# Swelling equilibrium of a laterally clamped crosslinked film

**1. Beside the symbols.** A crosslinked mat is bonded to a wafer. Its area is fixed and its thickness is free. Solvent vapour swells it until the solvent has the same chemical potential in film and vapour. The polymer volume fraction is $\phi$, the ratio of swollen to dry thickness is $\lambda$, and $G$ is the shear modulus of the dry network, whose elasticity is taken to be rubberlike. The solvent activity $a$ is defined by $\mu_\text{vapour}=\mu_0+kT\ln a$, where $\mu_0$ belongs to one molecule of the pure liquid at the same temperature and total pressure. Two volumes must be kept apart:

- $v$ is the volume of one solvent molecule, in m³.
- $V_m=N_A v$ is the volume of one mole of solvent, in m³/mol.

The relation under discussion is

$$\ln a=\ln(1-\phi)+\phi+\chi\phi^2+\kappa\left(\frac1\phi-\phi\right),$$

with a dimensionless coefficient $\kappa$ that contains $G$, the temperature and a solvent volume. The comments below settle which volume it is.

**2. Beside the numbers.** The example is a model of a crosslinked polystyrene mat in toluene vapour. The temperature is 298 K, the activity 0.9 and the dry thickness 10 nm, on a wafer of diameter 300 mm. The material parameters are assumed: $G=$ 1 MPa, $V_m=$ 100 cm³/mol and $\chi=$ 0.4. The results therefore belong to the model and are not measured properties of polystyrene or toluene.

## The attempt, which is wrong

**3. Wrong attempt, from here to the end of this comment.** "The elastic term is modulus times solvent volume, divided by the thermal energy. The solvent volume is 100 cm³/mol, so $GV_m$ is 100. The thermal energy $kT$ is 4.11 × 10⁻²¹ J. Hence

$$\kappa_w=\frac{GV_m}{kT},$$

which is 2.43 × 10²². So large a coefficient forces $\phi$ close to 1. Put $\varepsilon=1-\phi$. Then

$$\frac1\phi-\phi=\frac{\varepsilon(2-\varepsilon)}{1-\varepsilon}\approx2\varepsilon,$$

and the equilibrium condition becomes

$$\ln a=\ln\varepsilon+1+\chi+2\kappa_w\varepsilon .$$

Exponentiation gives $x e^{x}=2\kappa_w a\,e^{-1-\chi}$ with $x=2\kappa_w\varepsilon$. The solution is the Lambert function,

$$\varepsilon=\frac{1}{2\kappa_w}\,W\!\left(2\kappa_w a\,e^{-1-\chi}\right).$$

The solvent fraction is 9.65 × 10⁻²², and the film thickens by 9.65 × 10⁻²¹ nm. The clamped mat does not swell."

**4. Beside the expansion in the attempt.** The small-$\varepsilon$ step is not the fault. With $\kappa_w$ inserted, the unexpanded equation has the same root to the figures printed. The algebra after the coefficient is sound, and the error has to be sought before it.

## The symptom

**5. Beside "the film thickens by".** Multiply the claimed thickening by the area of the whole wafer and divide by the volume of one molecule. The result is 0.00411 solvent molecules, which is less than one on the entire wafer. 

**6. Beside the size of the coefficient.** The attempt keeps the form of the relation and enlarges its elastic coefficient by the numerical value of $N_A$. It thus solves the correct problem for another network, one whose modulus is 6.02 × 10²⁹ Pa instead of 1 MPa.

**7. Beside the missing unit.** The numerator $GV_m$ is an energy per mole and the denominator $kT$ is an energy. Their quotient carries the unit mol⁻¹, which was dropped. Such a number depends on the choice of unit. If amounts were counted in kilomoles, the number in front of the dropped unit would be 1000 times larger, and the same procedure would give a solvent fraction of 1.10 × 10⁻²⁴ instead of 9.65 × 10⁻²². An equilibrium composition cannot depend on that choice.

## The faulty line

**8. Beside $\kappa_w=GV_m/kT$.** This is the faulty line. It pairs a volume per mole with a thermal energy per molecule. There are two consistent pairings, and they are equal because $V_m=N_Av$ and $R=N_Ak$:

$$\kappa=\frac{Gv}{kT}=\frac{GV_m}{RT}.$$

For the model mat both give 0.0404.

## The mended derivation

**9. Beside "$\lambda=1/\phi$".** Let the dry film have volume $V_0$ and take up $N$ solvent molecules. Volumes are assumed additive, so the swollen volume is $V_0+Nv$. The area does not change, so the whole increase appears in the thickness:

$$\lambda=1+\frac{Nv}{V_0}=\frac1\phi .$$

Since $N$ counts molecules, the volume that multiplies it is $v$. This is the place where the molecular volume enters.

**10. Beside the elastic energy.** Per unit dry volume, a network with principal stretches $\lambda_1,\lambda_2,\lambda_3$ is assigned the energy

$$\frac G2\left[\lambda_1^2+\lambda_2^2+\lambda_3^2-3-2\ln(\lambda_1\lambda_2\lambda_3)\right].$$

Clamping sets $\lambda_1=\lambda_2=1$ and $\lambda_3=\lambda$, which leaves

$$w(\lambda)=\frac G2\left(\lambda^2-1-2\ln\lambda\right).$$

Its derivative $G(\lambda-1/\lambda)$ vanishes at $\lambda=1$. The dry film is therefore the stress-free reference state, and the logarithm is what makes it so.

**11. Beside the mixing energy.** The Flory–Huggins expression is used with a constant $\chi$. The network spans the film and has no translational entropy of its own, so only the solvent contributes a logarithm. Relative to pure solvent and dry network, the free energy is

$$\mathcal F=kT\left[N\ln(1-\phi)+\chi N\phi\right]+V_0\,w(\lambda).$$

**12. Beside "differentiate with respect to $N$".** The polymer fraction changes as solvent enters. From $\phi=V_0/(V_0+Nv)$,

$$\frac{\partial\phi}{\partial N}=-\frac{v\phi^2}{V_0},\qquad \frac{Nv}{V_0}=\frac{1-\phi}{\phi},$$

and therefore

$$N\frac{\partial\phi}{\partial N}=-\phi(1-\phi).$$

The two mixing terms give

$$\frac{\partial}{\partial N}\left[N\ln(1-\phi)\right]=\ln(1-\phi)-\frac{1}{1-\phi}\,N\frac{\partial\phi}{\partial N}=\ln(1-\phi)+\phi,$$

$$\frac{\partial}{\partial N}\left[\chi N\phi\right]=\chi\phi-\chi\phi(1-\phi)=\chi\phi^2 .$$

The lone $\phi$ in the final relation is thus the response of the logarithm to dilution.

**13. Beside the elastic term.** Here $\partial\lambda/\partial N=v/V_0$, and the dry volume cancels:

$$V_0\,\frac{dw}{d\lambda}\,\frac{\partial\lambda}{\partial N}=Gv\left(\lambda-\frac1\lambda\right)=Gv\left(\frac1\phi-\phi\right).$$

This is an energy per molecule. Setting $\partial\mathcal F/\partial N=kT\ln a$ and dividing by $kT$ gives

$$\boxed{\ln a=\ln(1-\phi)+\phi+\chi\phi^2+\frac{Gv}{kT}\left(\frac1\phi-\phi\right)}$$

**14. Beside the meaning of $Gv(1/\phi-\phi)$.** Because the area is fixed, $G(\lambda-1/\lambda)$ is the elastic force per unit area along the film normal, whether the dry or the swollen area is used. Multiplied by $v$, it is the elastic work of making room for one more molecule. In the model mat at equilibrium the stress is 1.15 MPa and the work is 1.19 meV, to be compared with $kT=$ 25.7 meV.

**15. Beside "solve for $\phi$".** The right-hand side of the boxed relation has the derivative

$$\phi\left(2\chi-\frac1{1-\phi}\right)-\frac{Gv}{kT}\left(1+\frac1{\phi^2}\right).$$

For $\chi\le1/2$ and $G>0$ it is negative throughout $0<\phi<1$. The right-hand side falls from $+\infty$ at $\phi\to0$ to $-\infty$ at $\phi\to1$, so each activity $a>0$ has one root. At $a=1$ too the swollen thickness is finite, because the $1/\phi$ term diverges at high dilution.

**16. Beside "swelling only in thickness".** If the same network were detached and swelled equally in three directions, each stretch would be $\phi^{-1/3}$. The same differentiation would then give the elastic term

$$\frac{Gv}{kT}\left(\phi^{1/3}-\phi\right).$$

For $\phi<1$ this is smaller than the clamped term, since $\phi^{1/3}<1/\phi$. At the clamped equilibrium fraction and at every larger one, the right-hand side for the free network therefore lies below $\ln a$ when $\chi\le1/2$. For $a<1$ it tends to $0>\ln a$ as $\phi\to0$. The free network thus reaches equilibrium at a smaller $\phi$: clamping reduces the solvent uptake.

## The size of the error

**17. Beside the final number.** With the consistent coefficient the model mat has $\phi=$ 0.579. It swells from 10 nm to 17.3 nm, whereas the wrong attempt leaves it at its dry thickness to the figures printed. The attempt understates the swollen thickness by 7.28 nm, or 42.1 % of the correct value.

**18. Beside the opposite mixture.** The units can also be crossed the other way, by pairing the molecular volume with the molar thermal energy: $Gv/RT$. The coefficient is then too small by the numerical value of $N_A$. Its solution agrees, to the figures printed, with that for $G=0$, so the network has dropped out of the answer. The three cases compare as follows.

| Coefficient used | Its numerical value | Solvent fraction $1-\phi$ | Thickening in nm |
|---|---|---|---|
| $Gv/kT$, consistent | 0.0404 | 0.421 | 7.28 |
| $GV_m/kT$, wrong | 2.43 × 10²² | 9.65 × 10⁻²² | 9.65 × 10⁻²¹ |
| $Gv/RT$, wrong | 6.70 × 10⁻²⁶ | 0.481 | 9.26 |

The last row overstates the thickening by 27.1 %. It does not betray itself by an absurd thickness, so the unit check of comment 7 is needed: $Gv/RT$ carries the unit mol.

Comment 18, the comparison of the three coefficients, is extended here to other activities: the swollen thickness is plotted against $a$ at 298 K for a dry thickness of 10 nm, with $G=$ 1 MPa, $V_m=$ 100 cm³/mol and $\chi=$ 0.4 held fixed. With $GV_m/kT$ the film stays at its dry thickness throughout the plotted range. The curve for $Gv/RT$ nearly coincides with the consistent one at low activity and rises increasingly above it as the vapour approaches saturation.

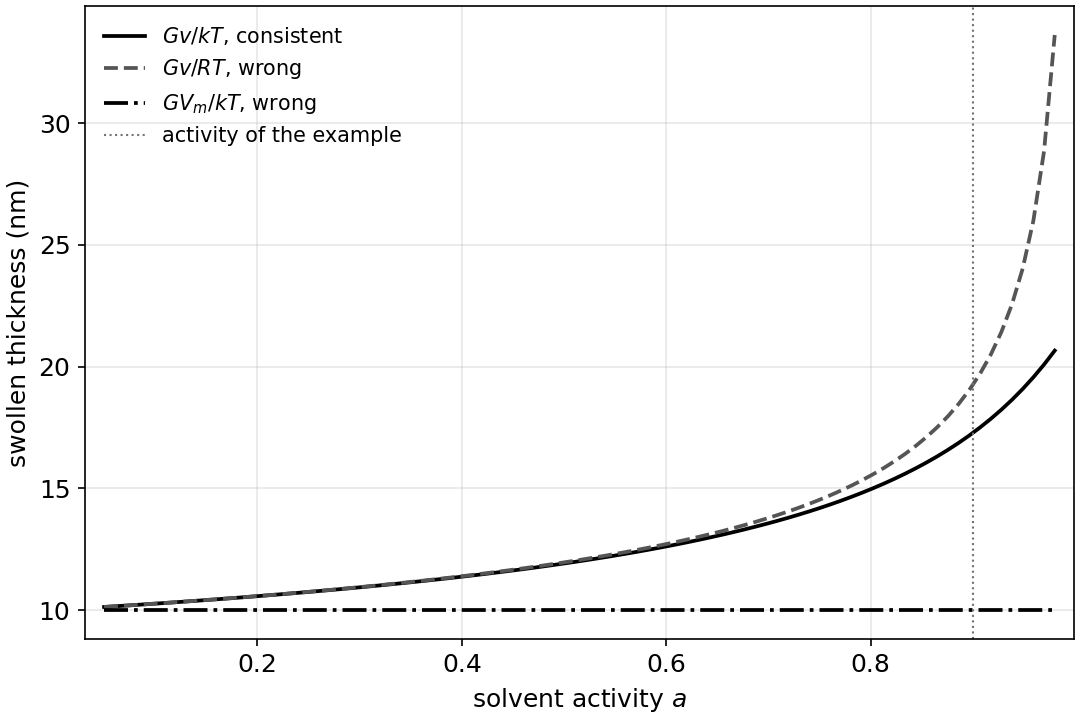

**19. Beside a check without moles.** Write the coefficient as a ratio of two pressures,

$$\frac{Gv}{kT}=\frac{G}{P},\qquad P=\frac{kT}{v}=\frac{RT}{V_m}.$$

In the model $P$ is 24.8 MPa, against a modulus of 1 MPa. Either crossed pairing fails to give $P$ the unit of a pressure, so the slip shows before any equation is solved.